Circuit and conventions

A half bridge consists of two identical devices in series across a fixed supply voltage V. The lower device lies between the switch node and ground, the upper one between the supply rail and the node. The node voltage is v. A constant inductance L connects the node to a source of fixed voltage Vx, with 0 ≤ Vx ≤ V/2. The inductor current i counts as positive when it flows into the node.

Up to t = 0 the lower device conducts and v = 0. At t = 0 its channel is cut off instantly, with i = I0 > 0. Both channels stay off for the dead time td, after which the upper one is switched on. Full soft switching, or zero-voltage switching, means that v = V at that instant.

With its channel off, each device is a lossless capacitor of differential output capacitance C(u), where u is its drain-source voltage. The function C(u) is positive and continuous for 0 ≤ u ≤ V and otherwise arbitrary. Each device conducts in reverse without a voltage drop, which clamps the node to 0 ≤ v ≤ V. During the dead time the circuit has no resistance and no further capacitance. The output charge and the stored energy of one device are

Qoss(u) = ∫₀^u C(u′) du′,  Eoss(u) = ∫₀^u u′ C(u′) du′.

Problem 1. Equations of motion

Find the equations for v and i while neither device conducts, and the charge that the inductor must deliver to take the node from 0 to V.

Solution. The lower device is at the voltage v and takes the current C(v) dv/dt from the node. The upper device is at V − v. Its voltage falls as v rises, so it takes the current C(V − v) dv/dt from the node and passes it to the supply rail. Kirchhoff's laws give

Cn(v) dv/dt = i,  L di/dt = Vx − v,  (1)

with the node capacitance Cn(v) = C(v) + C(V − v). Each of its two terms integrates to Qoss(V) over the full swing, so the inductor must deliver the charge

∫₀^V Cn(v) dv = 2Qoss(V).  (2)

Problem 2. Inductor energy along the swing

Find the current as a function of the node voltage, and the energy that the inductor gives up between v = 0 and v = V.

Solution. Multiply the second equation of (1) by i and use the first:

d(L i²/2)/dt = (Vx − v) i = −(v − Vx) Cn(v) dv/dt.

Integration from the initial state gives

L i²/2 + W(v) = L I0²/2,  where W(v) = ∫₀^v (u − Vx) Cn(u) du.  (3)

The part of W that contains C(u) is Eoss(v) − Vx Qoss(v). In the part that contains C(V − u), substitute u′ = V − u. It becomes the integral of (V − Vx − u′) C(u′) from V − v to V. Together,

W(v) = Eoss(v) − Vx Qoss(v) + (V − Vx)[Qoss(V) − Qoss(V − v)] − [Eoss(V) − Eoss(V − v)].  (4)

At v = V the two terms Eoss(V) cancel, and Qoss(0) = Eoss(0) = 0. The energy given up by the inductor is therefore

W(V) = Qoss(V)(V − 2Vx).  (5)

The cancellation rests on the two devices having the same function C(u). No particular form of that function was used.

Problem 3. The switching condition

Find the necessary and sufficient condition for the node to reach V. Show that no intermediate voltage sets a stricter requirement than the end point.

Solution. Since L i²/2 cannot be negative, (3) allows the node to reach V only if L I0²/2 ≥ W(V).

For the converse, examine dW/dv = (v − Vx) Cn(v). Because Cn is positive, W falls from W(0) = 0 to a minimum at v = Vx and rises strictly from there on. For Vx ≤ V/2, equation (5) gives W(V) ≥ 0. Hence W(v) < W(V) for all 0 < v < V. If L I0²/2 ≥ W(V), the current is thus positive at every intermediate voltage, and the node keeps rising.

It arrives in a finite time even in the case of equality. The slope of W at v = V is positive, so i then vanishes as √(V − v), and the time element dt = Cn dv/i remains integrable. The node therefore reaches V if and only if

L I0²/2 ≥ Qoss(V)(V − 2Vx).  (6)

Full soft switching requires (6) whatever the shape of the C-V curve: the devices enter through the single number Qoss(V). The threshold current is

Imin = √[2Qoss(V)(V − 2Vx)/L].  (7)

It vanishes at Vx = V/2.

If (6) is violated, the current falls to zero at a peak voltage vm between Vx and V, fixed by

W(vm) = L I0²/2,  (8)

and the node swings back. A longer wait does not help. The sum L i²/2 + W(v) is constant while the node is free. While the lower clamp conducts, v = 0 and i < 0, so the sum changes at the rate Vx i ≤ 0. It can never grow to W(V).

Problem 4. Where the energy goes

Derive (5) again from the energy balance of the sources, and explain why Eoss is absent from it.

Solution. Before the swing the upper device stores Eoss(V) and the lower one nothing. After the swing the roles are exchanged. The total capacitive energy has the same value at both ends and drops out of the balance.

The discharge of the upper device pushes the charge Qoss(V) into the positive terminal of the supply, which absorbs the energy V Qoss(V). By (2), the charge 2Qoss(V) leaves the source Vx, which delivers the energy 2Vx Qoss(V). The inductor provides the difference,

V Qoss(V) − 2Vx Qoss(V) = Qoss(V)(V − 2Vx),

in agreement with (5).

Problem 5. The dead-time window

Let (6) hold. Find the dead times for which the upper device turns on at zero voltage following the first arrival of the node at V.

Solution. From (1) and (3), the transit time is

tr = ∫₀^V Cn(v) dv / √[I0² − 2W(v)/L].  (9)

By (3), (5) and (7), the current on arrival is

I1 = √(I0² − Imin²).

The upper device now conducts in reverse and holds the node at V. The current falls at the constant rate (V − Vx)/L and reaches zero after the holding time

th = L I1/(V − Vx).  (10)

After that the current reverses and pulls the node down again. The window is

tr ≤ td ≤ tr + th.  (11)

Conditions (6) and (11) together are sufficient for full soft switching. At I0 = Imin the window shrinks to a single instant.

Problem 6. Check with a constant capacitance

Solve (1) in time for a constant C, and recover (6) from the peak of the waveform.

Solution. Here Cn = 2C. With ω = 1/√(2LC) and Z = √(L/(2C)), the solution with v(0) = 0 and i(0) = I0 is

v(t) = Vx(1 − cos ωt) + Z I0 sin ωt.

This is an oscillation about Vx with the amplitude U = √(Vx² + Z²I0²). It reaches V if Vx + U ≥ V, that is, if

Z²I0² ≥ (V − Vx)² − Vx² = V(V − 2Vx).

Multiplication by C gives L I0²/2 ≥ CV(V − 2Vx), which is (6) with Qoss(V) = CV. Writing v = Vx + U sin(ωt − θ), with sin θ = Vx/U, gives the transit time

tr = [arcsin((V − Vx)/U) + arcsin(Vx/U)]/ω.  (12)

Problem 7. Loss after an incomplete swing

Let (6) be violated, and let the upper channel close at the peak voltage vm. Take the remaining rise of the node as instantaneous, so that the inductor carries no charge during it. Find the energy dissipated in the channel.

Solution. The channel supplies the charge Cn(v) dv while the voltage across it is V − v. The dissipated energy is

Eon = ∫ from vm to V of (V − v) Cn(v) dv.

Splitting Cn as in Problem 2 gives

Eon = V[Qoss(V) − Qoss(vm)] − [Eoss(V) − Eoss(vm)] + Eoss(V − vm).  (13)

The loss vanishes for vm = V. If the channel has to drive the whole swing, the lower limit is 0 and the capacitive loss is V Qoss(V).

Problem 8. Output charge of a drift layer

Model each device as a one-sided abrupt junction of area A and built-in voltage φ on a drift layer with a uniform density N of fully ionised donors and permittivity ε = εr ε0. Use the depletion approximation, with a layer thicker than the depletion width. Find Qoss and Eoss. For which Vx does the requirement (5) equal 2Eoss(V), the sum of the energies of two fully charged devices?

Solution. Let q be the elementary charge and s = √(1 + u/φ). Poisson's equation gives the depletion width w = w0 s, with w0 = √(2εφ/(qN)). The capacitance is C = εA/w = C0/s, with C0 = εA/w0. Since u = φ(s² − 1) and du = 2φs ds, the defining integrals become

Qoss = 2C0 φ (s − 1),
Eoss = (2/3) C0 φ² (s³ − 3s + 2) = (2/3) C0 φ² (s − 1)²(s + 2).  (14)

Let S be the value of s at u = V. Then

Eoss(V)/[V Qoss(V)] = (S + 2)/[3(S + 1)].

Setting Qoss(V)(V − 2Vx) = 2Eoss(V) and solving for Vx gives

Vx* = V(S − 1)/[6(S + 1)],  (15)

which tends to V/6 for large S. The requirement (5) falls with Vx, while Eoss does not depend on Vx. A criterion L I0²/2 ≥ 2Eoss(V) would therefore ask too little for Vx < Vx* and too much for Vx > Vx*.

Problem 9. A Ga₂O₃ half bridge

A Ga₂O₃ half bridge operates at V = 300 V with Vx = 50 V. Use the model of Problem 8 with the field along the a* direction, for which the compiled static dielectric constant is εr = 10.2 (room temperature; listed by Gopalan 2020). The assumed model parameters are N = 2 × 10¹⁶ cm⁻³, A = 2 mm², φ = 1 V, a drift-layer thickness of 6 µm and L = 5 µH. The results are those of this model.

(a) Find the output charge and the stored energy of one device.
(b) Find the required inductor energy and the threshold current, and compare the energy with 2Eoss(V).
(c) Find the turn-on loss for I0 = 1 A.
(d) Find the dead-time window for I0 = 2 A.

Solution.

(a) The zero-bias width is w0 = 0.237 µm, and S = 17.3. At full voltage the depletion width is 4.12 µm, less than the layer thickness, as Problem 8 demands. The capacitance falls from C0 = 761 pF to C(V) = 43.9 pF. Equation (14) gives

Qoss(V) = 24.9 nC,  Eoss(V) = 2.62 µJ.

(b) With V − 2Vx = 200 V, equations (6) and (7) give

L I0²/2 ≥ 4.98 µJ,  Imin = 1.41 A.

In the balance of Problem 4, the supply absorbs 7.46 µJ, of which the source Vx provides 2.49 µJ and the inductor the rest.

The quantity 2Eoss(V) = 5.25 µJ exceeds the requirement by 5.4 %. The two are close because Vx lies just above Vx* = 44.6 V. For Vx = 0 the same devices would need 7.46 µJ, more than 2Eoss(V).

(c) At I0 = 1 A the inductor holds 2.50 µJ, which violates (6). Solving (8) with (4) and (14) gives the peak vm = 256 V, so that 43.7 V remain across the upper device. Turn-on at this peak dissipates Eon = 0.187 µJ by (13). This is 2.5 % of the capacitive loss V Qoss(V) of a swing driven wholly by the channel.

(d) At I0 = 2 A the inductor holds 10 µJ, which satisfies (6). Numerical integration of (9) gives tr = 26.7 ns. The current on arrival is I1 = 1.42 A, and (10) gives th = 28.4 ns.

A constant capacitance with the same output charge, Qoss(V)/V = 82.9 pF, has the same Imin, I1 and th. Its transit time from (12) is 27.0 ns.

The model Ga₂O₃ bridge thus needs an initial current of at least 1.41 A for full soft switching, and at 2 A it turns on at zero voltage for dead times from 26.7 ns to 55.1 ns.

The dead time that gives zero-voltage turn-on lies between the curves tr and tr + th, plotted against I0 from just above Imin for V = 300 V, Vx = 50 V and L = 5 µH. The window closes to a single instant at the threshold and widens with rising current, because the node arrives sooner and is held at V for longer. The transit time (12) for a constant capacitance of 82.9 pF follows tr closely, so the shape of the C-V curve has little effect on the window of this bridge.

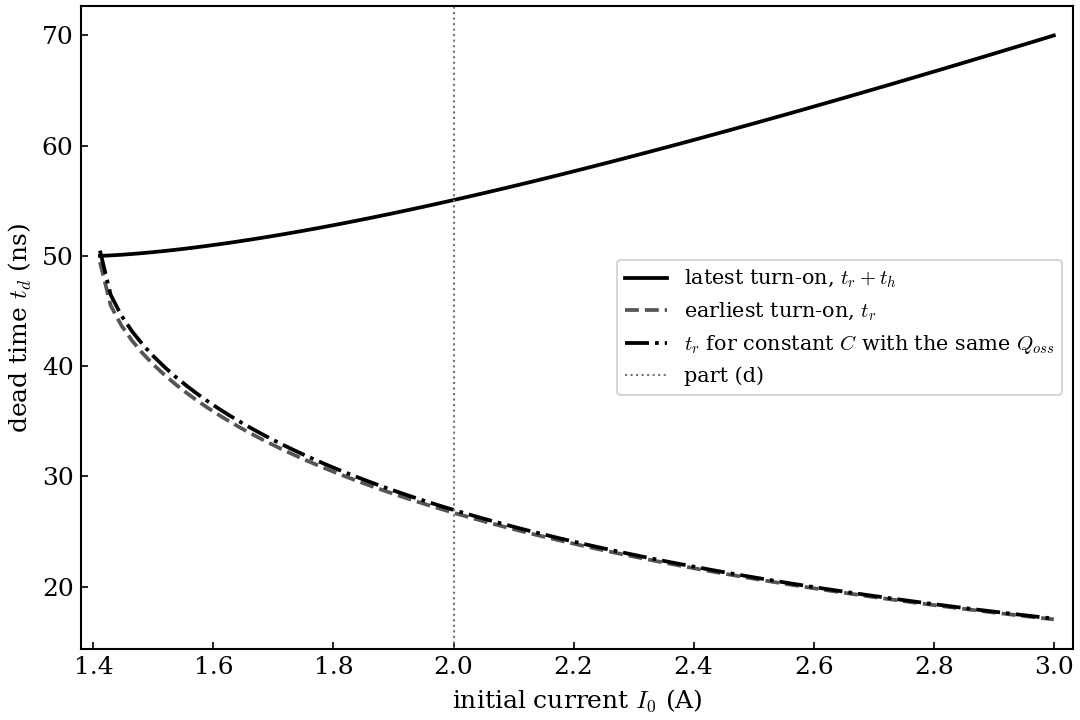

